# How does a misoriented step respond?

A dihydride step on Si(111) is one whose edge atoms each carry two hydrogen atoms. Consider such a step etching in NH₄F, with its edge turned by $\varphi=$ 10° from the close-packed direction $x$. How does its normal velocity $v$ respond when one parameter changes and the others stay fixed?

## Build the model

Let the edge be $y=h(x,t)$, with etching advancing it towards $+y$. Removing one row advances it by $a$. Nucleation opens notches of negligible initial width at rate $J$ per unit length along $x$ and unit time. Each notch has an up-kink moving left and a down-kink moving right, both at speed $u$. Opposite kinks annihilate when they meet.

Let $p$ and $q$ be the up- and down-kink densities per length along $x$. The angle fixes their difference:

$$a(p-q)=\tan\varphi .$$

For uncorrelated kink positions, opposite kinks close at speed $2u$, so pairs annihilate at rate $2upq$ per length. In the steady state,

$$pq=\frac{J}{2u}.$$

Every passing kink advances the edge by $a$, so $\partial h/\partial t=au(p+q)$. With $(p+q)^2=(p-q)^2+4pq$ and the projection $v=\cos\varphi\,\partial h/\partial t$, for $|\varphi|<90^\circ$,

$$v=\sqrt{u^2\sin^2\varphi+2Jua^2\cos^2\varphi}.$$

The first term comes from geometric kinks, the second from nucleated (thermal) pairs. Call the second term's share of $v^2$

$$w=\frac{2Jua^2\cos^2\varphi}{v^2}.$$

Take assumed values $a=$ 0.33 nm, $u=$ 10 nm/s and $J=$ 0.5 nm⁻¹ s⁻¹. The model then gives $v=$ 2.02 nm/s and $w=$ 0.259.

## Change 1: double $J$

**Pause and predict:** does $v$ double?

The angle holds $p-q$ fixed while $pq$ doubles. Hence $p+q$ rises, but the geometric term does not:

$$\frac{v_{\rm new}}{v}=\sqrt{1+w}.$$

**Check:** $v$ rises by 12.2%, to 2.26 nm/s.

## Change 2: double $u$

**Pause and predict:** is the effect larger or smaller than in change 1?

Each kink moves twice as fast, but faster annihilation halves $pq$. The geometric term in $v^2$ grows fourfold and the thermal term twofold:

$$\frac{v_{\rm new}}{v}=\sqrt{4(1-w)+2w}=\sqrt{4-2w}.$$

Since $0<w<1$, this ratio lies between $\sqrt2$ and 2, and exceeds $\sqrt{1+w}$.

**Check:** $v$ rises by 86.6%, to 3.76 nm/s.

## Change 3: turn the step to $\varphi=0$

**Pause and predict:** does etching stop once the geometric kinks are gone?

Nucleated pairs remain, so it continues. For the direction of the change, differentiate:

$$\frac{dv}{d\varphi}=\frac{u(u-2Ja^2)\sin\varphi\cos\varphi}{v}.$$

Here $2Ja^2=$ 0.109 nm/s is less than $u$, so $v$ falls as $\varphi$ decreases to zero, where

$$v(0)=a\sqrt{2Ju}.$$

**Check:** $v$ falls by 48.3%, to 1.04 nm/s.

## One last prediction

**What happens to the minimum at $\varphi=0$ if $J$ is set to zero?**

Then $v=u|\sin\varphi|$, whose slope jumps from $-u$ to $+u$: a cusp. For $J>0$ the derivative above vanishes at $\varphi=0$. Kink-pair nucleation therefore rounds the cusp and lifts its minimum from zero to $a\sqrt{2Ju}$.

The normal velocity $v$ is plotted against the step angle $\varphi$ at fixed $a=$ 0.33 nm, for the starting values $u=$ 10 nm/s and $J=$ 0.5 nm⁻¹ s⁻¹ and with one of these changed at a time; negative angles give the mirror image. With $J=0$ the curve runs straight into zero, one half of the cusp, while the other three level off above zero. Doubling $J$ and doubling $u$ give the same $v$ at $\varphi=0$, but doubling $u$ has the larger effect once the step is turned.

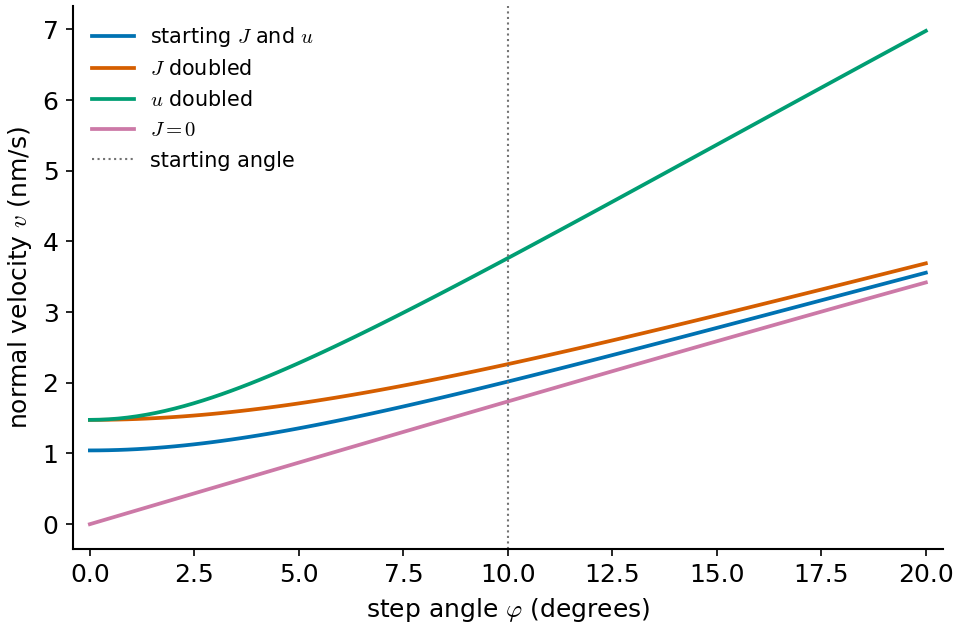

